# Longitudinal piezoelectric surface and its off-axis maximum

The longitudinal piezoelectric coefficient $d_{33}^*$ of a direction is the elongation along that direction per unit electric field applied along the same direction. For point groups $C_{4v}$, $C_{6v}$ and $C_{\infty v}$ it depends on the angle $\theta$ from the polar axis alone. Its maximum can lie on the polar axis or on a cone around it.

## Premises and conventions

1. The response is linear at constant stress and temperature: $\varepsilon_{jk}=d_{ijk}E_i$, with summation over repeated indices. Here $\varepsilon_{jk}$ is the strain induced by the field $E_i$. Since $\varepsilon_{jk}=\varepsilon_{kj}$, also $d_{ijk}=d_{ikj}$.
2. The axes are orthonormal. $x_3$ is the polar axis, and $x_1$ is normal to a mirror plane. In $C_{4v}$ the axes $x_1,x_2,x_3$ are taken along the cell edges $a,a,c$.
3. Shear strains in Voigt notation are engineering strains, so $\varepsilon_5=2\varepsilon_{13}$ and $\varepsilon_4=2\varepsilon_{23}$. Hence $d_{31}=d_{311}$, $d_{33}=d_{333}$ and $d_{15}=2d_{113}$.
4. The sense of $x_3$ is chosen so that $d_{33}>0$; the case $d_{33}=0$ is excluded.
5. "Maximum" means the largest signed value of $d_{33}^*$ over all directions.

## Step 1: which components survive

By Neumann's principle, $d_{ijk}$ is unchanged by every operation of the point group.

**Mirrors.** The mirror planes containing the polar axis are spaced by $\pi/4$ in $C_{4v}$ and by $\pi/6$ in $C_{6v}$; in $C_{\infty v}$ every plane containing the axis is a mirror. In all three groups the planes normal to $x_1$ and to $x_2$ are therefore both mirrors. The reflection $x_1\to-x_1$ multiplies a component by $-1$ for each index 1, so a component with an odd number of indices 1 vanishes. The same holds for index 2. The components that can survive are

$$d_{333},\quad d_{311},\quad d_{322},\quad d_{113}=d_{131},\quad d_{223}=d_{232}.$$

**Rotations.** A rotation about $x_3$ leaves index 3 alone. The two in-plane arrays $d_{3\alpha\beta}$ and $d_{\alpha3\beta}$, with $\alpha,\beta\in\{1,2\}$, thus transform as $2\times2$ matrices. Each is diagonal by the mirror argument. Write one of them as $M=\mathrm{diag}(A,B)$. Invariance under a rotation matrix $R$ by the angle $\varphi$ means $RMR^T=M$, or $RM-MR=0$. Multiplying out,

$$RM-MR=(A-B)\sin\varphi\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The groups contain rotations with $\sin\varphi\neq0$: $\varphi=\pi/2$ in $C_{4v}$, $\varphi=\pi/3$ in $C_{6v}$, and any angle in $C_{\infty v}$. Therefore $A=B$, which gives

$$d_{322}=d_{311}=d_{31},\qquad 2d_{223}=2d_{113}=d_{15}.$$

## Step 2: the surface

Apply a field of magnitude $E$ along the unit vector

$$\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta).$$

The elongation along $\mathbf n$ is $\varepsilon_{jk}n_jn_k=d_{ijk}n_in_jn_k\,E$. Dividing by $E$ and inserting the surviving components,

$$d_{33}^*=d_{333}n_3^3+d_{311}n_3(n_1^2+n_2^2)+2d_{113}n_3(n_1^2+n_2^2).$$

The factor 2 in the last term counts $d_{113}$ and $d_{131}$. With $n_1^2+n_2^2=\sin^2\theta$ and $2d_{113}=d_{15}$,

$$\boxed{d_{33}^*(\theta)=\cos\theta\left[(d_{15}+d_{31})\sin^2\theta+d_{33}\cos^2\theta\right]}$$

The azimuth $\phi$ has dropped out, so the surface is a surface of revolution. The coefficients $d_{15}$ and $d_{31}$ enter only through their sum,

$$b=d_{15}+d_{31}.$$

## Step 3: where the maximum lies

With $u=\cos\theta$ and $-1\le u\le1$, the surface becomes the cubic

$$g(u)=bu-(b-d_{33})u^3,\qquad g(-u)=-g(u).$$

Its slope is

$$g'(u)=b(1-3u^2)+3d_{33}u^2.$$

This is linear in $u^2$. Its sign on $0\le u\le1$ therefore follows from the two end values

$$g'(0)=b,\qquad g'(1)=3d_{33}-2b.$$

**Case $0\le b\le\tfrac32d_{33}$.** Neither end value is negative, and they cannot both vanish because $d_{33}>0$. Hence $g'>0$ for $0<u<1$, and $g$ rises from $g(0)=0$ to $g(1)=d_{33}$. For $u<0$ the oddness of $g$ gives negative values. The maximum is $d_{33}$, on the polar axis.

**Case $b>\tfrac32d_{33}$.** Now $g'(0)>0$ and $g'(1)<0$. The slope changes sign once, from plus to minus, so $g$ has a single maximum on $0\le u\le1$, inside the interval. Setting $g'=0$ gives

$$\boxed{\cos^2\theta_m=\frac{d_{15}+d_{31}}{3(d_{15}+d_{31}-d_{33})}}\qquad\text{for}\quad d_{15}+d_{31}>\tfrac32d_{33}.$$

For $0<u\le1$ the form $g=u[b(1-u^2)+d_{33}u^2]$ is positive, so negative $u$ gives negative values and cannot compete. The maximum is taken on the whole cone $\theta=\theta_m$, with $\cos\theta_m>0$.

**Case $b<0$.** Here $g'(0)<0$ and $g'(1)>0$, so on $0\le u\le1$ the stationary point $u_m=\sqrt{b/[3(b-d_{33})]}$ is a minimum. By oddness, $-u_m$ is a maximum in the opposite hemisphere. Its height must be compared with $d_{33}$, the largest value for $u\ge0$. Since $(b-d_{33})u_m^2=b/3$, the height is

$$g(-u_m)=-u_m\left(b-\frac b3\right)=-\frac{2b}{3}u_m.$$

Put $t=-b/d_{33}>0$. Squaring the condition $g(-u_m)>d_{33}$ gives $4t^3>27(1+t)$, or

$$4t^3-27t-27=(t-3)(2t+3)^2>0.$$

The maximum is thus also off-axis when $b<-3d_{33}$, on the cone $\cos\theta=-u_m$. For $-3d_{33}<b<0$ it stays at $\theta=0$. At $b=-3d_{33}$ the two heights are equal.

## Step 4: height and tilt of the cone for positive $b$

For $b>\tfrac32d_{33}$, the same substitution $(b-d_{33})\cos^2\theta_m=b/3$ gives

$$d_{33,\max}^*=\frac23(d_{15}+d_{31})\cos\theta_m.$$

The tilt follows from rewriting the boxed result as

$$\cos^2\theta_m=\frac13\left(1+\frac{d_{33}}{b-d_{33}}\right).$$

The right side equals 1 at $b=\tfrac32d_{33}$ and falls towards $\tfrac13$ as $b\to\infty$. At fixed $d_{33}$ the cone therefore opens continuously from the polar axis as $b$ grows, and $\theta_m$ stays below $\arccos(1/\sqrt3)$, which is 54.7°.

## Illustration: cooling towards a tetragonal–orthorhombic transition

Take a model $C_{4v}$ crystal with the tetragonal BaTiO$_3$ cell and a transition to an orthorhombic phase set at 280 K. The piezoelectric coefficients are assumed model parameters: $d_{33}$ = 90 pm/V and $d_{31}$ = −33 pm/V, both independent of temperature. The shear coefficient is assumed to grow on cooling as

$$d_{15}(T)=d_{15}(T_r)\,\frac{T_r-T_0}{T-T_0},$$

with $T_r$ = 300 K, an assumed $d_{15}(T_r)$ of 400 pm/V and an assumed $T_0$ of 260 K. Since $T_0$ lies below the transition, $d_{15}$ is finite throughout the tetragonal range.

**Onset.** Inserting $d_{15}(T)$ into $d_{15}+d_{31}=\tfrac32d_{33}$ and solving for temperature gives

$$T^*=T_0+\frac{d_{15}(T_r)\,(T_r-T_0)}{\tfrac32d_{33}-d_{31}}.$$

This is 355 K. Between this temperature and the transition, the model's maximum lies off the polar axis.

$\theta$ runs from the polar axis to the plane normal to it in the plot of $d_{33}^*(\theta)$ at $T^*$, 340 K, 300 K and 285 K, with $d_{33}$ = 90 pm/V and $d_{31}$ = −33 pm/V held fixed. All curves start from $d_{33}$ on the polar axis. At $T^*$ the maximum is still there; on cooling it moves to larger $\theta$ and grows.

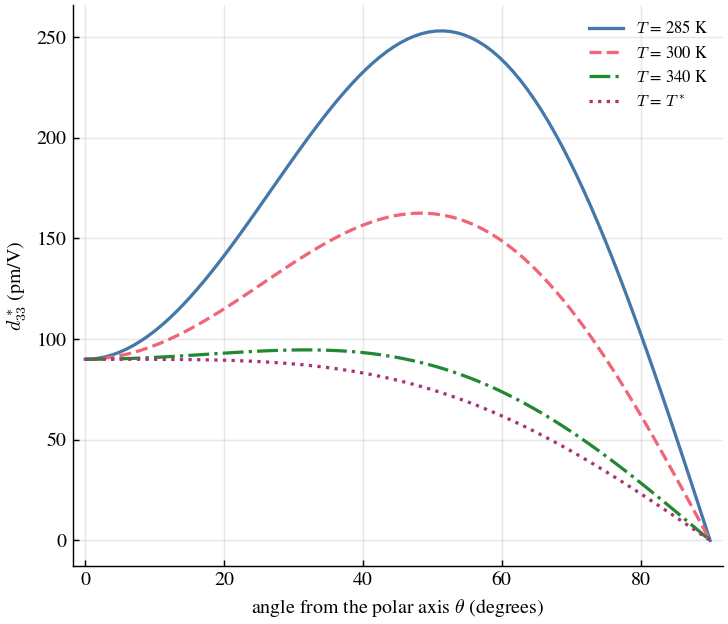

**Tilt and height.** The formulas for $\theta_m$ and $d_{33,\max}^*$ give:

| $T$ (K) | $d_{15}+d_{31}$ (pm/V) | $\theta_m$ (degrees) | $d_{33,\max}^*$ (pm/V) |
|---|---|---|---|
| 340 | 167 | 31.8 | 94.7 |
| 300 | 367 | 48.4 | 163 |
| 285 | 607 | 51.3 | 253 |

**Crystal directions.** The compiled lattice constants at 300 K are $a$ = 3.994 Å and $c$ = 4.034 Å (listed by Wikipedia). The direction $[101]$ makes the angle $\arctan(a/c)$ with the polar axis, which is 44.7°. For $[111]$ the angle is $\arctan(\sqrt2\,a/c)$, which is 54.5°. At 300 K the model's $\theta_m$ lies between these two angles. Inserting the angle of $[101]$ into the surface gives 161 pm/V, which is 99.3 % of the maximum and 1.79 times the value along the polar axis.